# Fluorescence background from a thick sample

## Premises and notation

A monochromatic X-ray beam of photon energy $E_0$ brings $I_0$ photons per second onto a flat, homogeneous sample of density $\rho$. Element $i$, present with mass fraction $w_i$, has its K edge at $E_K$. A detector counts $I_f$ K-fluorescence photons of that element per second. The signal $Y=I_f/I_0$ is a ratio of photon numbers. All results below rest on these premises:

- The incidence angle $\alpha$ and the take-off angle $\beta$ are measured from the **surface**. Their combination $g=\sin\alpha/\sin\beta$ is the geometry factor.
- The sample intercepts the whole beam. The detector views the whole emitting region and counts every photon within a solid angle $\Omega$, which is small enough for $\beta$ to have a single value.
- Coefficients are **mass** coefficients. The sample attenuates with $\mu(E)=\sum_j w_j\mu_j(E)$, and $\tau_i$ is the photoelectric part of $\mu_i$. By the Beer–Lambert law a path of length $\ell$ transmits the fraction $e^{-\rho\mu\ell}$.
- Rays are straight, with no refraction or reflection at the surface. A photon that interacts is lost, and scattered or secondary radiation creates no further K holes.
- The K emission is a single line of energy $E_f<E_K$, emitted isotropically by each atom.

## Problem 1. From an absorbed photon to a K photon

(a) At the edge, $\tau_i$ jumps by the factor $r_K$. Assume that above the edge the K shell keeps a fixed share of $\tau_i$. Find the K-shell coefficient $\tau_K$.

(b) A K hole decays either radiatively or by Auger emission. Take a hydrogen-like dipole rate for the first channel and a rate independent of the atomic number $Z$ for the second. Find the fluorescence yield $\omega_K$.

**Solution.** (a) Just below the edge the outer shells absorb with some coefficient $\tau_-$. Just above it the total is $r_K\tau_-$, of which $(r_K-1)\tau_-$ belongs to the K shell. Its share is therefore $f_K=1-1/r_K$. A photon below the edge cannot create a K hole, so

$$\tau_K(E_0)=\begin{cases}(1-1/r_K)\,\tau_i(E_0), & E_0>E_K,\\ 0, & E_0<E_K.\end{cases}\tag{1}$$

(b) The dipole rate is proportional to the cube of the transition energy times the square of the radial matrix element $\langle 1s|r|2p\rangle$. For hydrogen-like orbitals the energy scales as $Z^2$ and the matrix element as $1/Z$. The radiative rate is thus $\Gamma_R=\gamma Z^4$ with a constant $\gamma$. Writing the Auger rate as $\Gamma_A=\gamma a$ defines a pure number $a$, and

$$\omega_K=\frac{\Gamma_R}{\Gamma_R+\Gamma_A}=\frac{Z^4}{Z^4+a}.\tag{2}$$

For a model Mn atom ($Z$ = 25) we assume $a$ = 10⁶ and $r_K$ = 8. Then $\omega_K$ = 0.281 and $f_K$ = 0.875. Each photon absorbed by this atom above the edge yields on average 0.246 K photons.

## Problem 2. The depth integral

Find $Y$ for a slab of thickness $t$, and take the thick and thin limits.

**Solution.** Consider a layer between the depths $z$ and $z+dz$. Its contribution is the product of four probabilities:

1. The incident photon reaches the layer with probability $\exp[-\rho\mu(E_0)z/\sin\alpha]$.
2. Along the path $dz/\sin\alpha$ it creates a K hole in element $i$ with probability $\rho w_i\tau_K\,dz/\sin\alpha$.
3. The hole sends a photon towards the detector with probability $\omega_K\Omega/4\pi$.
4. That photon leaves the sample with probability $\exp[-\rho\mu(E_f)z/\sin\beta]$.

The two exponentials combine into $e^{-z/\Lambda}$, with the information depth

$$\Lambda=\frac{1}{\rho}\left[\frac{\mu(E_0)}{\sin\alpha}+\frac{\mu(E_f)}{\sin\beta}\right]^{-1}=\frac{\sin\alpha}{\rho\,[\mu(E_0)+g\,\mu(E_f)]}.\tag{3}$$

Integration from $0$ to $t$ gives

$$Y(t)=\frac{\Omega}{4\pi}\,\omega_K\,\frac{\rho w_i\tau_K}{\sin\alpha}\,\Lambda\left(1-e^{-t/\Lambda}\right).\tag{4}$$

For $t\gg\Lambda$ the bracket tends to 1 and the density cancels. With (1), the **thick-sample result** for $E_0>E_K$ is

$$\boxed{\frac{I_f}{I_0}=\frac{\Omega}{4\pi}\,\omega_K\left(1-\frac{1}{r_K}\right)\frac{w_i\,\tau_i(E_0)}{\mu(E_0)+\mu(E_f)\,\sin\alpha/\sin\beta}}\tag{5}$$

For $E_0<E_K$ the K fluorescence of element $i$ vanishes, because $\tau_K=0$.

A slab falls short of (5) by the fraction $\eta=e^{-t/\Lambda}$, so a chosen $\eta$ requires $t=\Lambda\ln(1/\eta)$. In the opposite limit $t\ll\Lambda$, expansion of (4) to first order in $t$ gives

$$Y=\frac{\Omega}{4\pi}\,\omega_K\,\frac{\rho w_i\tau_K\,t}{\sin\alpha}.\tag{6}$$

## Problem 3. Dependence on the angles

(a) How does the background vary in a symmetric scan, $\alpha=\beta=\theta$?

(b) At fixed $\alpha$, is the radiation leaving a thick sample isotropic? What fraction of the K photons escapes?

**Solution.** (a) In a symmetric scan $g=1$ at every $\theta$. The denominator of (5) becomes $\mu(E_0)+\mu(E_f)$, and the background is **flat**. The absorption per unit depth grows as $1/\sin\theta$ towards small angles, while $\Lambda$ shrinks as $\sin\theta$, and the two factors cancel. In a thin film the contributing depth is fixed at $t$, so by (6) its background varies as $1/\sin\theta$.

(b) With $b=\mu(E_f)\sin\alpha/\mu(E_0)$, equation (5) reads

$$Y=\frac{\Omega}{4\pi}\,\frac{\omega_K w_i\tau_K}{\mu(E_0)}\,\frac{\sin\beta}{\sin\beta+b}.$$

The signal is independent of azimuth, but it increases with $\beta$ and tends to zero at grazing exit. The atoms emit isotropically, and attenuation on the way out makes the escaping radiation anisotropic.

The middle factor is the number of K photons created per incident photon. To find the fraction that escapes, replace $\Omega$ by $2\pi\cos\beta\,d\beta$ and integrate over the outer hemisphere with $u=\sin\beta$:

$$P_{\rm esc}=\frac12\int_0^1\frac{u\,du}{u+b}=\frac12\left[1-b\ln\left(1+\frac1b\right)\right].$$

The integrand lies between 0 and 1, so $P_{\rm esc}<1/2$.

## Problem 4. Saturation and self-absorption

(a) Find an upper bound on the thick-sample signal.

(b) Let $\tau_K$ carry a fine structure, $\tau_K\to\tau_K(1+\chi)$, with all other contributions to the attenuation held fixed. How much of $\chi$ appears in $Y$?

**Solution.** (a) Write (5) as

$$Y=\frac{\Omega}{4\pi}\,\omega_K S,\qquad S=\frac{w_i\tau_K}{\mu(E_0)+g\,\mu(E_f)}.\tag{7}$$

The sample's $\mu(E_0)$ contains the term $w_i\tau_i(E_0)$. Hence $S\le f_K$ and

$$Y\le Y_{\max}=\frac{\Omega}{4\pi}\,\omega_K f_K.$$

When $w_i\tau_i(E_0)$ dominates the denominator, $Y$ approaches $Y_{\max}$, which contains neither $w_i$ nor $\tau_i$. This is **saturation**: element $i$ already absorbs nearly every incident photon, and adding more of it moves the absorption closer to the surface without raising the count.

(b) The numerator of $S$ is multiplied by $1+\chi$. The denominator gains $w_i\tau_K\chi$ and is therefore multiplied by $1+S\chi$. The relative change of the signal is

$$\frac{\Delta Y}{Y}=\frac{1+\chi}{1+S\chi}-1=\frac{(1-S)\,\chi}{1+S\chi}.\tag{8}$$

To first order in $\chi$, the structure appears with its amplitude reduced by the factor $1-S$. We call this damping **self-absorption**. By (7), the same $S$ sets the size of the signal. At fixed $\Omega$, a change of angles that lowers the damping lowers the count rate in the same proportion.

## Problem 5. The concentration law of a substitutional alloy

Write $Y$ as a function of $x$ for Zn$_{1-x}$Mn$_x$O. Find the composition at which $Y$ departs from proportionality to $x$ by a fraction $\varepsilon$, and the composition at which the damping $S$ reaches $\varepsilon$.

**Solution.** With atomic masses $m_j$, a formula unit has the mass $M=xm_{\rm Mn}+(1-x)m_{\rm Zn}+m_{\rm O}$, and $w_{\rm Mn}=xm_{\rm Mn}/M$. Introduce the atomic cross sections $\sigma_j=m_j\mu_j$ and $\sigma_K=m_{\rm Mn}\tau_K$, and the combinations

$$D_j=\sigma_j(E_0)+g\,\sigma_j(E_f),\qquad D_h=D_{\rm Zn}+D_{\rm O}.$$

Multiply the numerator and denominator of $S$ by $M$. The numerator becomes $x\sigma_K$, and the denominator becomes $xD_{\rm Mn}+(1-x)D_{\rm Zn}+D_{\rm O}$. Therefore

$$S=\frac{s\,x}{1+\kappa x},\qquad s=\frac{\sigma_K}{D_h},\qquad \kappa=\frac{D_{\rm Mn}-D_{\rm Zn}}{D_h},\tag{9}$$

and

$$Y=\frac{Y_{\rm lin}}{1+\kappa x},\qquad Y_{\rm lin}=\frac{\Omega}{4\pi}\,\omega_K\,s\,x.\tag{10}$$

The **linear regime** is $|\kappa|x\ll1$. Since $1+\kappa=(D_{\rm Mn}+D_{\rm O})/D_h$ is positive, the denominator stays positive for $0\le x\le1$. The departure from linearity is $|Y/Y_{\rm lin}-1|=|\kappa|x/(1+\kappa x)$. For $\kappa\ne0$ it increases with $x$, as does $S$. Setting each equal to $\varepsilon$ gives

$$x_{\rm lin}=\frac{\varepsilon}{|\kappa|-\varepsilon\kappa},\qquad x_S=\frac{\varepsilon}{s-\varepsilon\kappa}.\tag{11}$$

A value outside the interval from 0 to 1 means that no composition reaches the tolerance. The two limits differ because $\kappa$ measures what Mn attenuates **in excess of the Zn it replaces**, whereas $s$ measures the K absorption of Mn itself.

## Problem 6. Background from Mn in a ZnO model

Find the Mn background in a symmetric scan, and the thickness that makes the sample thick. The conditions are $E_0$ = 8 keV, $I_0$ = 10⁹ photons per second and $\Omega$ = 0.001 sr. The masses of Mn, Zn and O are 54.94, 65.38 and 16.00 amu.

Wurtzite ZnO has the lattice constants $a_L$ = 3.25 Å and $c_L$ = 5.207 Å (compiled room-temperature values listed in arXiv:1206.3780). The remaining parameters are assumed, so the results are those of the model:

- The Mn edge lies at $E_K$ = 6.5 keV and the line at $E_f$ = 5.9 keV, with $\omega_K$ and $r_K$ from Problem 1.
- Attenuation is purely photoelectric, $\mu_j=\tau_j$, and varies as $E^{-3}$. No other edge lies between $E_f$ and $E_0$.
- At $E_K$ the coefficients are 100 cm²/g for Zn and 20 cm²/g for O. For Mn the coefficient is 450 cm²/g just above the edge and smaller by the factor $r_K$ just below it.
- Mn replaces Zn at unchanged cell volume for all $x$ from 0 to 1.

**Solution.** Scaling each coefficient by $(E_K/E)^3$ and multiplying by the atomic mass gives the cross sections.

| Atom | $\sigma(E_0)$ in cm² | $\sigma(E_f)$ in cm² |
|---|---|---|
| Mn | 2.20 × 10⁻²⁰ | 6.86 × 10⁻²¹ |
| Zn | 5.82 × 10⁻²¹ | 1.45 × 10⁻²⁰ |
| O | 2.85 × 10⁻²² | 7.11 × 10⁻²² |

For $g=1$ they give $D_h$ = 2.13 × 10⁻²⁰ cm², $s$ = 0.903 and $\kappa$ = 0.400. Equations (9) and (10) then yield the flat background:

| $x$ | $I_f$ in counts per second | Shortfall from $Y_{\rm lin}$ in % | Damping $S$ in % |
|---|---|---|---|
| 0.001 | 20.2 | 0.0400 | 0.0903 |
| 0.01 | 201 | 0.399 | 0.899 |
| 0.1 | 1940 | 3.85 | 8.68 |
| 0.5 | 8410 | 16.7 | 37.6 |

Lowering $E_0$ below 6.5 keV removes this background at every $x$.

The wurtzite cell has the volume $V=(\sqrt3/2)\,a_L^2c_L$ and holds two formula units. Their number density is $n=2/V$ = 4.20 × 10²² cm⁻³, and the undoped host has $\rho$ = 5.67 g/cm³. With $\rho=nM$, equation (3) becomes

$$\Lambda=\frac{\sin\alpha}{nD_h(1+\kappa x)}.$$

Because $\kappa>0$ here, the largest depth in the scan occurs at $x\to0$ and normal incidence, where $\Lambda$ = 11.2 µm. A thickness of 51.4 µm therefore keeps the shortfall from (5) within $\eta$ = 0.01 at every angle and composition.

## Problem 7. Linear regime versus self-absorption

For the model of Problem 6 and a tolerance $\varepsilon$ = 0.05, compare grazing incidence, symmetric geometry and grazing exit. Does a signal proportional to $x$ imply that there is no self-absorption?

**Solution.** Equations (9) and (11) give:

| $\alpha$, $\beta$ | $g$ | $s$ | $\kappa$ | $x_{\rm lin}$ | $x_S$ |
|---|---|---|---|---|---|
| 5°, 85° | 0.0875 | 2.59 | 2.09 | 0.0252 | 0.0201 |
| 45°, 45° | 1 | 0.903 | 0.400 | 0.131 | 0.0566 |
| 85°, 5° | 11.4 | 0.107 | −0.396 | 0.120 | 0.395 |

**Grazing incidence** gives the largest signal per Mn atom and the narrowest linear range of the three. It also shows the saturation of Problem 4. The ratio $Y/Y_{\max}=S/f_K$ is 0.724 at $x$ = 0.5 and 0.959 at $x=1$, where the linear law would give 2.96.

**Grazing exit** lets the attenuation of the outgoing line dominate the denominator of (5). This raises $x_S$ by a factor of 6.97 over the symmetric geometry and lowers the dilute signal by a factor of 8.44. Here $\kappa$ is negative, so $Y$ grows faster than linearly. The Mn line lies below the Mn edge, where the model has $\sigma_{\rm Mn}(E_f)<\sigma_{\rm Zn}(E_f)$, and substitution makes the sample more transparent to that line.

Between these cases $\kappa$ passes through zero. The condition $D_{\rm Mn}=D_{\rm Zn}$ gives

$$g_0=\frac{\sigma_{\rm Mn}(E_0)-\sigma_{\rm Zn}(E_0)}{\sigma_{\rm Zn}(E_f)-\sigma_{\rm Mn}(E_f)},$$

which equals 2.12. In this geometry $Y$ is proportional to $x$ over the whole composition range. The damping $S=sx$ nevertheless reaches the tolerance at $x$ = 0.0995 and is 25.1 % at $x$ = 0.5. Proportionality to concentration therefore does not imply undamped fine structure.

The damping $S$, which by (7) is also the signal $Y$ in units of $\omega_K\Omega/4\pi$, is plotted against $x$ at $E_0$ = 8 keV for the three tabulated geometries and for $g_0$. The curve bends over towards the saturation bound $f_K$ = 0.875 at grazing incidence, bends less in the symmetric geometry, and turns slightly upwards at grazing exit. For $g=g_0$ it is a straight line, yet it lies above the tolerance $\varepsilon$ = 0.05 for all $x$ beyond 0.0995.

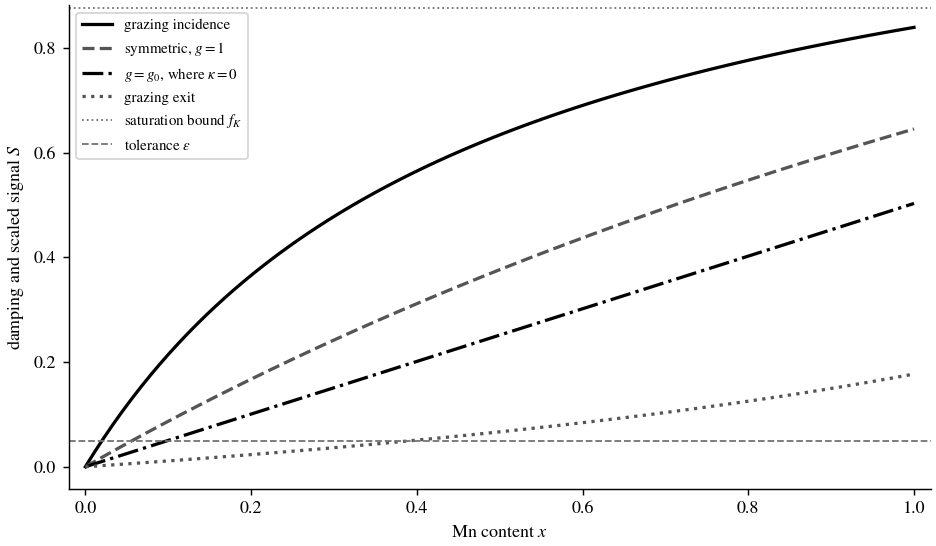

The dilute composition $x$ = 0.01 lies below both $x_{\rm lin}$ and $x_S$ in all three tabulated geometries. In the symmetric scan this model sample gives a flat background of 201 counts per second, which is 0.399 % below the linear law, and its fine structure is damped by 0.899 %.